Dear colleague,

Your SiCl$_4$ tail adds a thickness to each cycle that depends exponentially on the purge and linearly on the two pressures while the parasitic reaction is weak. Below I derive this contribution, find where the dependence on the NH$_3$ pressure saturates, and put numbers to a model batch reactor.

## Premises and the central result

Call SiCl$_4$ A and NH$_3$ B. The reactor has volume $V$, uniform composition, constant temperature $T$ and constant volumetric outflow $S$, measured at reactor conditions. Its residence time is $T_0=V/S$. The supply of A stops at $t=0$, when its partial pressure is $p_{A0}$. The supply of B opens at $t=t_p$, with no B present before. Exchange by flow alone gives

$$p_A=p_{A0}e^{-t/T_0},\qquad p_B=p_{B0}\left(1-e^{-(t-t_p)/T_0}\right)\quad(t\ge t_p),$$

where $p_{B0}$ is the plateau pressure of a long B pulse. The parasitic growth rate, in thickness per time, is $k\,p_Ap_B$. It adds to the self-limiting growth, and for now it is weak enough to leave both pressures unchanged.

With $s=t-t_p$, the thickness added by this transition is

$$h=k p_{A0}p_{B0}e^{-t_p/T_0}\int_0^\infty\left(e^{-s/T_0}-e^{-2s/T_0}\right)ds .$$

The two terms integrate to $T_0$ and $T_0/2$, so

$$\boxed{h=\frac{G\,T_0}{2}\,e^{-t_p/T_0},\qquad G=k\,p_{A0}p_{B0}.}$$

The transition from A to B occurs once per cycle, so $h$ is its contribution to the growth per cycle. The exponential is the fraction of A that survives the purge. The factor $1/2$ comes from the gradual rise of B while A is still decaying.

## Dimensionless form for a finite B pulse

Let the B pulse have a finite duration $t_B$. The coefficient $k$ has dimension length/(time × pressure²), so $G$ is a growth rate. Because $h$ is proportional to each of $p_{A0}$ and $p_{B0}$, the pressures enter through $G$, and

$$\frac{h}{G T_0}=f(a,b),\qquad a=\frac{t_p}{T_0},\quad b=\frac{t_B}{T_0}.$$

To find $f$, take the next purge long enough for the remaining product $p_Ap_B$ to decay completely. During the pulse the overlap integral is

$$\int_0^{t_B}e^{-s/T_0}(1-e^{-s/T_0})\,ds=\frac{T_0}{2}(1-e^{-b})^2 .$$

After the pulse, B decays from $p_{B0}(1-e^{-b})$, and the remaining overlap is $(T_0/2)e^{-b}(1-e^{-b})$. The sum gives

$$f(a,b)=\tfrac12 e^{-a}(1-e^{-b}).$$

## Short and long purges

At fixed $T_0$ and for a long B pulse, a short purge gives

$$h=\frac{GT_0}{2}\left(1-a+\frac{a^2}{2}-\dots\right),\qquad a\ll1 .$$

While $t_p\ll T_0$, purging therefore removes thickness at the rate $G/2$ to leading order. For $a\gg1$ the contribution falls faster than any power of $1/a$. The crossover is at $t_p=T_0$, where the linear approximation would reach zero while the full expression is still $GT_0/(2e)$.

If you allow a parasitic thickness $h_*<GT_0/2$, the required purge is

$$t_*=T_0\ln\frac{GT_0}{2h_*}.$$

The pressures and $k$ enter this time logarithmically. The residence time enters more strongly:

$$\frac{dt_*}{dT_0}=\frac{t_*}{T_0}+1,$$

with $G$ and $h_*$ held fixed.

## Short and long B pulses

At fixed $a$, expansion in the pulse duration gives

$$h=\frac{G t_B}{2}e^{-a}\left(1-\frac b2+\dots\right)\quad(b\ll1),$$

$$h=\frac{G T_0}{2}e^{-a}\left(1-e^{-b}\right)\quad(b\gg1).$$

The second form holds for every $b$; for a long pulse its correction is exponentially small. The two leading terms meet at $t_B=T_0$. Well below this crossover, a shorter pulse reduces the parasitic growth in proportion to $t_B$. Above it, the thickness approaches a plateau, because the A tail has left before the pulse ends.

## Fast and slow reactors

Now vary $T_0$ at fixed $G$, $t_p$ and $t_B$, again with a following purge long enough for the product to decay. The local scaling exponent is

$$\frac{\partial\ln h}{\partial\ln T_0}=1+a-\frac{b}{e^b-1}.$$

Three of the regimes are:

- **Fast exchange**, $T_0\ll t_p$ and $T_0\ll t_B$: the exponent approaches $1+a$. A small relative error in $T_0$ is multiplied by this number.
- **Intermediate exchange**, $t_p\ll T_0\ll t_B$: $h\simeq (G/2)(T_0-t_p)$. This window requires $t_p\ll t_B$.
- **Slow exchange**, $T_0\gg t_p$ and $T_0\gg t_B$: the growth of $h$ with $T_0$ saturates,

$$h=\frac{Gt_B}{2}\left(1-\frac{t_p+t_B/2}{T_0}+\dots\right).$$

In the last regime B reaches a pressure of about $p_{B0}t_B/T_0$, while the overlap after the pulse lasts about $T_0/2$. The two factors of $T_0$ cancel.

## When A and B have different time constants

The factor $1/2$ depends on A and B sharing one time constant. As a separate effective model, let A decay with $\tau_A$ throughout and let a long B pulse rise with $\tau_B$. The same integration gives

$$h=G e^{-t_p/\tau_A}\frac{\tau_A^2}{\tau_A+\tau_B}.$$

For a fast rise of B, the last factor is $\tau_A(1-\tau_B/\tau_A+\dots)$. For a slow rise it is $(\tau_A^2/\tau_B)(1-\tau_A/\tau_B+\dots)$. The leading terms meet at $\tau_A=\tau_B$, where the full factor is $\tau_A/2$. An instantaneous rise of B would therefore double the result for equal time constants.

## When the parasitic reaction is no longer weak

Return to one residence time and a long B pulse, but let the reaction consume A. Suppose the film grows uniformly on area $A_w$, contains $n_f$ silicon atoms per volume, and takes one silicon atom from each reacted SiCl$_4$ molecule. Keep $p_B$ and $S$ prescribed. For an ideal gas, the silicon balance gives

$$\frac{dp_A}{dt}=-\frac{p_A}{T_0}-\frac{k n_fA_wk_BT}{V}\,p_Ap_B .$$

One further dimensionless group appears:

$$\Lambda=\frac{k n_fA_wk_BT\,p_{B0}}{S}.$$

It compares the reaction rate at the B plateau with the flushing rate. With $x=(t-t_p)/T_0$, the solution is

$$p_A=p_{A0}e^{-a}\exp\left[-x-\Lambda(x-1+e^{-x})\right],$$

and hence $h=GT_0e^{-a}J(\Lambda)$. The substitution $u=e^{-x}$ gives

$$J(\Lambda)=\int_0^1(1-u)\,u^\Lambda e^{\Lambda(1-u)}\,du .$$

**Weak reaction.** Expanding the integrand to first order gives

$$J=\frac12-\Lambda\int_0^1(1-u)(-\ln u-1+u)\,du+\dots
=\frac12-\frac{5\Lambda}{12}+\dots$$

**Strong reaction.** Every A molecule present when B opens is either flushed or incorporated. Integrating the balance over $x$ gives $\Lambda J=1-F$, where $F$ is the flushed fraction:

$$F=\int_0^\infty e^{-x-\Lambda(x-1+e^{-x})}\,dx .$$

For $\Lambda\gg1$ the integral comes from small $x$, where $x-1+e^{-x}=x^2/2-x^3/6+\dots$. Thus

$$F=\int_0^\infty e^{-\Lambda x^2/2}\left(1-x+\frac{\Lambda x^3}{6}+\dots\right)dx
=\sqrt{\frac{\pi}{2\Lambda}}-\frac{2}{3\Lambda}+\dots$$

and

$$J=\frac1\Lambda\left(1-\sqrt{\frac{\pi}{2\Lambda}}+\frac{2}{3\Lambda}+\dots\right).$$

The leading thickness is then

$$h_{\max}=\frac{p_{A0}V}{n_fA_wk_BT}e^{-a}.$$

It no longer depends on $k$ or $p_{B0}$: the surviving SiCl$_4$ supplies the limit. The leading terms $1/2$ and $1/\Lambda$ meet at $\Lambda=2$. There the integral gives $J=$ 0.201, compared with $1/2$ from either leading term.

The extra exponent in $p_A$ cannot be positive, so consumption of A lowers $h$. With equal time constants, the boxed formula is therefore an upper bound when this consumption is included.

## Numbers for the model batch reactor

Take a reactor at 900 K with an assumed volume of 0.1 m³ and an assumed outflow of 0.05 m³/s. Its residence time is 2 s. Let the plateau pressures be 50 Pa for SiCl$_4$ and 100 Pa for NH$_3$, the purge 10 s and the NH$_3$ pulse 10 s. The parasitic coefficient is an assumed 4 × 10⁻⁶ nm/(s Pa²), which gives $G=$ 0.0200 nm/s. The resulting thicknesses belong to this model.

For a long NH$_3$ pulse and a weak reaction:

| Purge | Time (s) | Added thickness per cycle (nm) | Exponent $1+a$ |
|---|---:|---:|---:|
| $T_0$ | 2 | 0.00736 | 2 |
| $3T_0$ | 6 | 9.96 × 10⁻⁴ | 4 |
| $5T_0$ | 10 | 1.35 × 10⁻⁴ | 6 |
| $7T_0$ | 14 | 1.82 × 10⁻⁵ | 8 |

At your chosen purge, $h=$ 1.35 × 10⁻⁴ nm. The finite NH$_3$ pulse multiplies this by 0.993. If the residence time is larger by a fraction 0.1, with $G$ and the purge unchanged, the long-pulse thickness grows by a factor of 1.73.

For an allowed contribution of 0.001 nm per cycle, the required purge is 5.99 s, which is shorter than the chosen one. Near this point, each small increase in $T_0$ requires 4.00 times that increase in purge time. Each tenfold reduction of $h$ at fixed $T_0$ costs another 4.61 s.

To check the weak-reaction premise, assume a growing area of 14 m² and a film density of 4 × 10²⁸ silicon atoms per m³. Then $\Lambda=$ 0.0557, below the crossover at 2. For a long pulse, consumption of A multiplies the thickness by $2J=$ 0.956; the first-order estimate $1-5\Lambda/6$ gives 0.954. With the other parameters fixed, the crossover lies at an NH$_3$ plateau pressure of 3590 Pa.

For the chosen purge, the supply limit $h_{\max}$ is 0.00484 nm. No increase in $k$ or in the NH$_3$ pressure can take the parasitic thickness above this value in the model, because it already accounts for every SiCl$_4$ molecule left when the NH$_3$ opens.

The NH$_3$ plateau pressure $p_{B0}$ is varied in the plot of the added thickness for a long NH$_3$ pulse, with the SiCl$_4$ pressure held at 50 Pa, the purge at 10 s and the residence time at 2 s. The full result follows the linear weak-reaction law at low pressure and bends over towards the supply limit at high pressure. Where the two limiting lines cross, at $\Lambda=2$, it reaches only 0.403 of their common value.

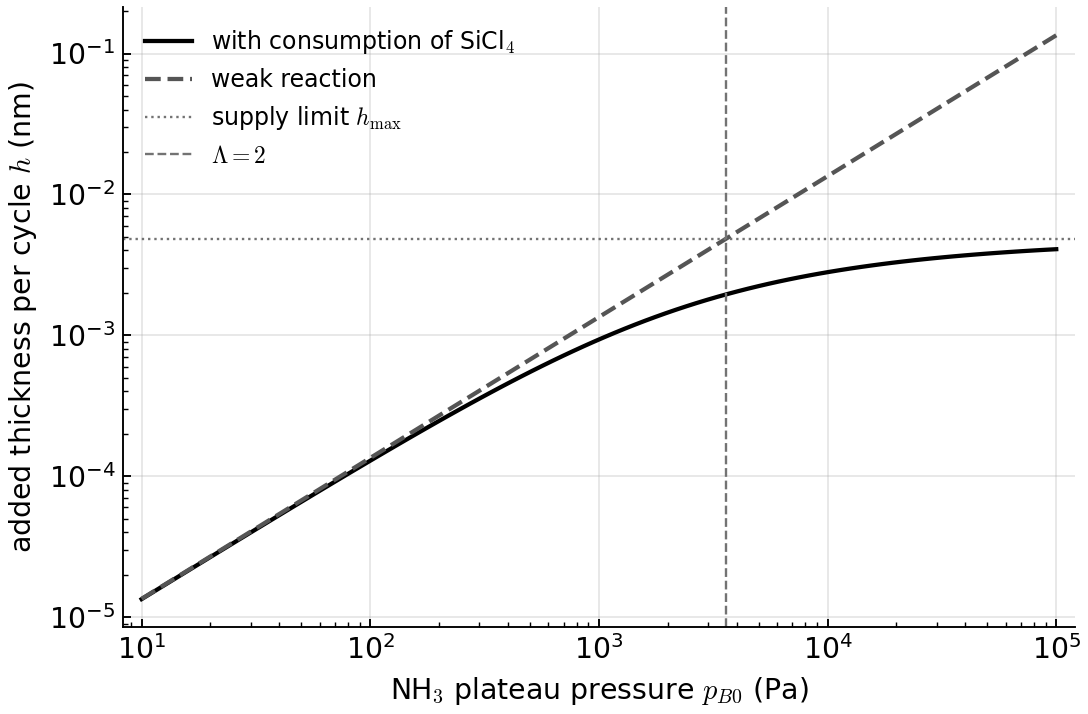

